Sum minus integral for a non-analytic small-k term

1. Conventions and statement

A quantum Monte Carlo calculation in a periodic cell expresses parts of the energy per particle as sums over the wave vectors that fit the cell. The infinite system has integrals in their place. The theorem below obtains the difference from the behaviour of the summand near k = 0.

Let the cell have volume Ω = L^d in d dimensions (an area for d = 2) and hold N = nΩ particles at fixed number density n. Its translations R form a Bravais lattice, and the reciprocal vectors G are those for which every G·R is a multiple of 2π. The shape stays fixed as L grows. To separate size from shape, write

R = Lx,  G = κy,  κ = 2π/L.

The points x and y then form two lattices of unit cell volume, with x·y an integer. A prime on a sum omits the origin. For a function f, define

Δ = ∫ f(k) d^dk/(2π)^d − (1/Ω) Σ′ f(G).  (1)

With this sign, Δ is the correction to be added to the finite-cell value. The lattices enter through the Epstein sums

Z(s) = Σ′ |G|^(−s) = κ^(−s) z(s),  z(s) = Σ′ |y|^(−s),  w(s) = Σ′ |x|^(−s).  (2)

These converge for Re s > d. At other s the symbols denote the analytic continuation, the unique analytic function that agrees with the sum where it converges.

The premises are:

(P1) f is the same function for every L.

(P2) f is infinitely differentiable for k ≠ 0, and f and each of its derivatives fall faster than any power at large |k|.

(P3) f(k) = f₀ + c|k|^a for 0 < |k| < k₀, with real a > −d so that the integral exists.

The theorem states that, for every power p,

Δ = f₀/Ω − c Z(−a)/Ω + O(L^(−p)).  (3)

Substituting Ω = N/n and L = (N/n)^(1/d) gives

Δ = f₀ n/N − c (2π)^a z(−a) (n/N)^(1+a/d) + O(L^(−p)).  (4)

The constant f₀ thus produces an error proportional to 1/N. The term c|k|^a produces one proportional to N^(−1−a/d), whose dependence on cell shape lies in the pure number z(−a). Both derivations show that this number vanishes for a = 2, 4, 6, …

2. First derivation: periodic images in real space

This route takes a > 0 and sets f(0) = f₀, which makes f continuous.

Step 1. Turn the error into a sum over images. Define the Fourier transform

F(r) = ∫ f(k) exp(ik·r) d^dk/(2π)^d,

so that F(0) is the integral in (1). The Poisson summation formula reads

(1/Ω) Σ f(G) = Σ F(R).

It holds when f and F are continuous and both fall at least as fast as a power with exponent below −d, which step 2 confirms for F. Separating the origin on each side gives

Δ = f₀/Ω − Σ′ F(R).  (5)

Every nonzero R grows in proportion to L, so the task is to find F at large distance r = |r|.

Step 2. Find the tail of F. Write f = c|k|^a + g, and take the transforms of the two parts as distributions. By (P2) and (P3), g is smooth everywhere, including the origin, and at large |k| its derivatives of order q fall as |k|^(a−q) or faster.

Apply the Laplacian in k to g a total of j times, with 2j > a + d. The result is integrable, so its transform is bounded. That transform is (−r²)^j times the transform of g. Since j can be as large as we like, the transform of g falls faster than any power of r.

For the other part, first let a differ from an even integer. Then |k|^a is a superposition of Gaussians:

|k|^a = [1/Γ(−a/2)] ∫₀^∞ t^(−1−a/2) [exp(−tk²) − P(tk²)] dt.  (6)

Here Γ is the gamma function, and P(ξ) is the Taylor polynomial of exp(−ξ) containing the powers below a/2. For 0 < a < 2 it is P = 1. To verify (6), substitute ξ = tk², which extracts the factor |k|^a. Integrating by parts until P disappears leaves the integral that defines the gamma function.

A polynomial in k transforms into a delta function and its derivatives at r = 0, so P contributes nothing at r ≠ 0. The Gaussian transforms into (4πt)^(−d/2) exp(−r²/4t). With the substitution ξ = r²/4t, the remaining integral is

∫₀^∞ t^(−1−a/2) (4πt)^(−d/2) exp(−r²/4t) dt = 2^a π^(−d/2) Γ((d+a)/2) r^(−d−a).

Therefore F(r) = c A(a) r^(−d−a), apart from terms that fall faster than any power, with

A(a) = 2^a Γ((d+a)/2) / [π^(d/2) Γ(−a/2)].  (7)

For even positive a, |k|^a is itself a polynomial and leaves no tail. Formula (7) covers this case, because 1/Γ(−a/2) is then zero.

Step 3. Add the images. Since d + a > d, the tails have a convergent sum, and (5) becomes

Δ = f₀/Ω − c A(a) w(d+a) L^(−d−a) + O(L^(−p)).  (8)

Step 4. Identify the coefficient. For Re s > d, the gamma integral applied to each term of z gives

π^(−s/2) Γ(s/2) z(s) = ∫₀^∞ t^(s/2−1) Σ′ exp(−πt|y|²) dt.

Split the integral at t = 1. Below t = 1, use the Poisson formula for a Gaussian,

Σ′ exp(−πt|y|²) = t^(−d/2) − 1 + t^(−d/2) Σ′ exp(−π|x|²/t).

The first two terms together integrate to 2d/[s(s−d)]. In the third, replace t by 1/t. With the exponential integral E(ν, ξ) = ∫₁^∞ t^(−ν) exp(−ξt) dt, the result is

π^(−s/2) Γ(s/2) z(s) = 2d/[s(s−d)] + Σ′ E(1 − s/2, π|y|²) + Σ′ E(1 − (d−s)/2, π|x|²).  (9)

The terms of both sums fall like Gaussians for every s, so (9) supplies the continuation of z. Its right side is unchanged when s is replaced by d − s and the two lattices are exchanged. Hence

π^(−s/2) Γ(s/2) z(s) = π^(−(d−s)/2) Γ((d−s)/2) w(d−s).

Setting s = −a and comparing with (7) gives

(2π)^a z(−a) = A(a) w(d+a).  (10)

The second term of (8) is therefore −c Z(−a)/Ω, which proves (3).

Because w(d+a) is a sum of positive terms, z(−a) has the sign of 1/Γ(−a/2). It is negative for 0 < a < 2, positive for 2 < a < 4, and zero at each even positive a.

3. Second derivation: doubling a cutoff in k space

This route stays in k space and admits every a > −d.

Step 1. Bound the error for a smooth function. Let φ be smooth everywhere, with φ and all its derivatives falling faster than any power. On a one-dimensional mesh of spacing η, the Euler–Maclaurin formula has no end-point terms and reads

η Σ φ(ηj) − ∫ φ(ξ) dξ = (−1)^(p+1) (η^p/p!) ∫ B_p(ξ/η) φ^(p)(ξ) dξ.  (11)

The sum runs over all integers j, φ^(p) is the derivative of order p, and B_p is the Bernoulli polynomial of degree p, repeated with period 1. As B_p is bounded, the right side is O(η^p).

In d dimensions, use coordinates along the basis vectors of the y lattice. The Jacobian is 1 because the cell has unit volume. Replacing the d sums by integrals one at a time, each by (11), gives for η ≤ 1

|η^d Σ φ(ηy) − ∫ φ(ξ) d^dξ| ≤ C η^p.  (12)

This holds for every p, with C fixed by bounds on the size and decay of the derivatives of φ. The sum in (12) includes the origin.

Step 2. Isolate the singular part. Choose a smooth cutoff χ(q) that falls from 1 for q ≤ 1/2 to 0 for q ≥ 1, and write

f(k) = φ(k) + c|k|^a χ(|k|/k₀).

By (P3), φ equals f₀ near the origin, so it is smooth everywhere. Apply (12) with a mesh spacing proportional to κ, noting that κ^d/(2π)^d = 1/Ω. The full sum of φ reproduces its integral to O(L^(−p)). The primed sum lacks the point G = 0, so φ contributes f₀/Ω to Δ.

In the singular part put k = κy and M = k₀/κ, which is proportional to L. Then

Δ = f₀/Ω − (c κ^a/Ω) D(a, M) + O(L^(−p)),

D(a, M) = Σ′ |y|^a χ(|y|/M) − ∫ |y|^a χ(|y|/M) d^dy.  (13)

It remains to show that D tends to z(−a) faster than any power of 1/M.

Step 3. Let the exponent be complex. The sum in (13) has finitely many terms and is analytic for all a. Let σ be the surface area of the unit sphere in d dimensions. A radial integration by parts gives

∫ |y|^a χ(|y|/M) d^dy = −[σ M^(d+a)/(d+a)] ∫ q^(d+a) (dχ/dq) dq.  (14)

The derivative of χ vanishes outside 1/2 ≤ q ≤ 1, so the right side is analytic for every complex a except −d. Use it to define D for all these a.

Step 4. Double the cutoff. Put ψ(q) = χ(q/2) − χ(q), which vanishes outside 1/2 ≤ q ≤ 2. Then

D(a, 2M) − D(a, M) = Σ |y|^a ψ(|y|/M) − ∫ |y|^a ψ(|y|/M) d^dy.

This follows from (13) for Re a > −d and extends to the other a because both sides are analytic. The function |ξ|^a ψ(|ξ|) is smooth everywhere, since ψ removes the origin. Substituting y = Mξ and applying (12) with η = 1/M gives

|D(a, 2M) − D(a, M)| ≤ C M^(Re a + d − p),  (15)

with one constant C for any bounded set of a.

Take p > Re a + d and add the changes from M to 2M, from 2M to 4M, and so on. By (15) they are bounded by a geometric series. Thus D converges to a limit D∞(a) and differs from it by O(M^(Re a + d − p)), with p as large as we like. The convergence is uniform on bounded sets, so by the Weierstrass theorem D∞ is analytic for a ≠ −d.

Step 5. Identify the limit. For Re a < −d, the factor M^(d+a) sends (14) to zero, while the sum in (13) tends to the convergent sum z(−a). By the identity theorem, D∞(a) is the continuation of z(−a) to all a ≠ −d, whatever the cutoff and the starting value of M. Inserting it in (13) and using κ^a z(−a) = Z(−a) proves (3).

For a = 2, 4, 6, … the function |ξ|^a χ(|ξ|) is smooth at the origin and zero there. Then (12) applies to it directly and gives z(−a) = 0. For a = 0 the omitted point has the value 1, so z(0) = −1. The term f₀/Ω is consequently the a = 0 case of −cZ(−a)/Ω.

Step 6. Allow several powers and a remainder. Replace (P3) by a finite sum of terms cⱼ|k|^(aⱼ), with each aⱼ > −d, plus a remainder. Assume that near the origin the remainder's derivatives of each order q ≥ 0 are O(|k|^(b−q)), with b > −d.

Use χ to cut the remainder into a smooth outer part, shells of radius Q = k₀, k₀/2, k₀/4, … down to the order of κ, and a core. The core contributes O(κ^(d+b)) to both the sum and the integral. Rescaled to unit radius, each shell obeys (12) with η = κ/Q and contributes at most a constant times Q^(d+b)(κ/Q)^p. For p > d + b these bounds add up to O(κ^(d+b)), and the outer part adds O(κ^p). Since Δ is linear in f,

Δ = −(1/Ω) Σⱼ cⱼ Z(−aⱼ) + O(L^(−d−b)).  (16)

4. What each route assumes

Both routes assume a Bravais lattice of fixed shape, a summand independent of L, and a small-k term that depends on the length of k and not on its direction. Both need smoothness away from the origin. The first uses it to apply the Laplacian repeatedly, and the second to raise the order p in (11).

The first route also assumes a > 0. That condition makes f continuous and the image sum convergent, so that the Poisson formula applies. Its other tools are Fourier transforms of distributions and the Gaussian representation (6). It yields the sign of the error and the computing formula (9).

The second route uses no Fourier transform. It rests on the Euler–Maclaurin formula and on the Weierstrass and identity theorems for analytic functions. Its condition a > −d is the one that makes the integral in (1) exist, so it covers negative powers such as 1/k in two dimensions. It also yields the remainder bound in (16).

5. Square and hexagonal cells

For d = 2 and unit area, the y lattice is the x lattice turned through a right angle, so w = z. With integers i and j, the squared lengths are

square: |y|² = i² + j²,

hexagonal: |y|² = (2/√3)(i² + ij + j²).

The hexagonal lattice has two equal basis vectors at the angle π/3, and the factor 2/√3 makes its cell area 1. Equation (9) becomes

z(−a) = [π^(−a/2)/Γ(−a/2)] × [2/a − 2/(2+a) + Σ′ E(1 + a/2, π|y|²) + Σ′ E(−a/2, π|y|²)].  (17)

It gives these values of z(−a):

a | square | hexagonal | hexagonal/square
−1 | −3.9003 | −3.9210 | 1.0053
1/2 | −0.50605 | −0.50272 | 0.9934
1 | −0.22882 | −0.22526 | 0.9844
5/2 | 0.02869 | 0.02709 | 0.9442

At equal area, the hexagonal cell has the smaller error magnitude for the three positive exponents and the larger one for a = −1. By (4), the power of N is the same for both shapes.

The coefficient z(−a), computed from (17), is plotted against the exponent for a ≥ 1, for the square and hexagonal lattices of unit cell area. Both curves change sign at a = 2, 4 and 6, where |k|^a is a polynomial and leaves no tail in real space. They stay close together throughout, so the exponent affects the coefficient far more than the choice between these two shapes.

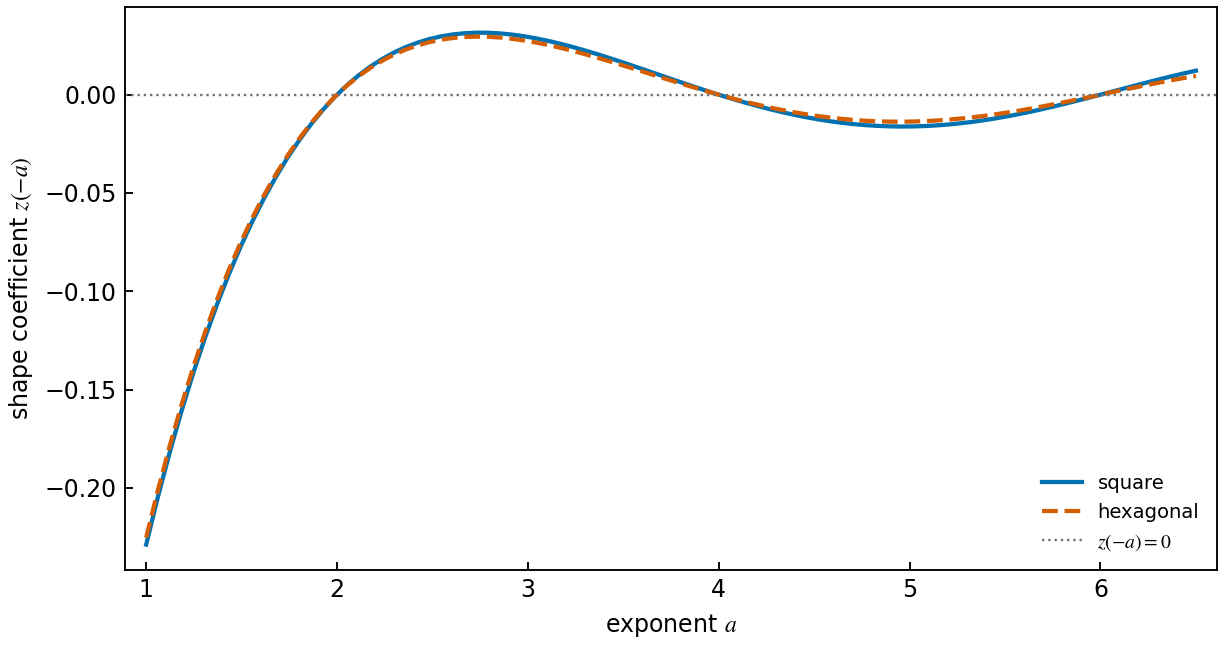

For a direct check, take f = |k|^(1/2) exp(−ℓ²k²) with a fixed length ℓ, and put μ = 1/(κℓ). Doing the integral in (1) gives Δ = −κ^(1/2) H/Ω, where

H = Σ′ |y|^(1/2) exp(−|y|²/μ²) − π Γ(5/4) μ^(5/2).

Near the origin f = |k|^(1/2) − ℓ²|k|^(5/2) + O(|k|^(9/2)), so (16) predicts H = z(−1/2) − z(−5/2)/μ² + O(μ^(−4)). The two sides compare as follows:

cell | μ | H by direct summation | two-term prediction
square | 2 | -0.51363 | -0.51322
square | 4 | -0.50786 | -0.50784
hexagonal | 2 | -0.50985 | -0.50949
hexagonal | 4 | -0.50444 | -0.50442

6. Kinetic and potential energy errors

Take particles of mass m with a real periodic trial function Ψ = Φ exp(−U). Here Φ is a Slater determinant, and the Jastrow exponent, which carries the pair correlations, is

U = (1/Ω) Σ′ u(G) (|ρ_G|² − N)/2,  ρ_G = Σⱼ exp(iG·rⱼ).

The structure factor is S(G) = ⟨|ρ_G|²⟩/N, with the average taken over the normalised density Ψ².

In the identity Ψ²∇² ln|Ψ| = Ψ∇²Ψ − |∇Ψ|², the two terms on the right have equal integrals over the cell. The kinetic energy is therefore −(ħ²/4m)⟨Σⱼ ∇ⱼ² ln|Ψ|⟩, and its Jastrow part is (ħ²/4m)⟨Σⱼ ∇ⱼ² U⟩.

The quantity |ρ_G|² − N is the sum of exp(iG·(rᵢ − rⱼ)) over i ≠ j, so the summed Laplacian multiplies it by −2|G|². A pair interaction with transform v(k), whose G = 0 term is cancelled by a neutralising background, has the same form as U with v in place of u. Per particle, the two energies are thus sums (1/Ω) Σ′ f(G) with

f_T = (ħ²/4m) k² u(k) [1 − S(k)],  f_V = v(k) [S(k) − 1]/2.  (18)

Assume that these functions obey (P1), (P2) and the conditions of step 6. The corrections below refer to these two sums; the kinetic term containing ln|Φ| is a separate quantity.

In three dimensions, assume u = u₂/k² + u₁/k + O(1) and S = O(k²). Then f_T = (ħ²/4m)(u₂ + u₁k) + O(k²). For d = 3, equation (7) gives A(1) = −1/π², and (10) and (16) give the kinetic correction per particle

Δ_T = (ħ²/4m) [u₂ n/N + (u₁ w(4)/π²)(n/N)^(4/3)] + O(N^(−5/3)).  (19)

The 1/k term in u produces an N^(−4/3) error, and its correction has the sign of u₁.

In two dimensions, take a model semiconductor channel: a sheet of electrons of charge −e and effective mass m in a uniform dielectric of permittivity ε. In SI units v = e²/(2εk). Define the plasma frequency ω(k) by

ω² = n v k²/m = n e² k/(2εm).

Assume the leading small-k forms u = mω/(ħnk²) and S = ħk²/(2mω), with the further terms of f_T + f_V forming a remainder with b > 1/2. Then (ħ²/4m)k²u and vS/2 each equal ħω/(4n), so

f_T + f_V = −e²/(4εk) + ħω(k)/(2n) + remainder.

The two terms have a = −1 and a = 1/2. Equation (16) gives

Δ = e² z(1)/(8πεL) − (1/2) z(−1/2) ħω(κ)/N + O(N^(−1−b/2)).  (20)

The first term, the Madelung term, is independent of u and S and scales as N^(−1/2). The second, the plasmon term, is positive and scales as N^(−5/4). Half of it is kinetic and half potential.

For the model, take an assumed effective mass of 0.2 electron masses, an assumed relative permittivity of 8 and an assumed density of 10¹² cm⁻². A cell with N = 100 electrons has L = 100 nm and ħω(κ) = 16.5 meV. The corrections per electron are:

cell | Madelung term (meV) | plasmon term (meV)
square | −3.510 | 0.04163
hexagonal | −3.529 | 0.04136

At equal density, the square cell needs 0.53 percent more electrons to bring its plasmon term down to the hexagonal value. Doubling N multiplies that term by 0.420 in either cell.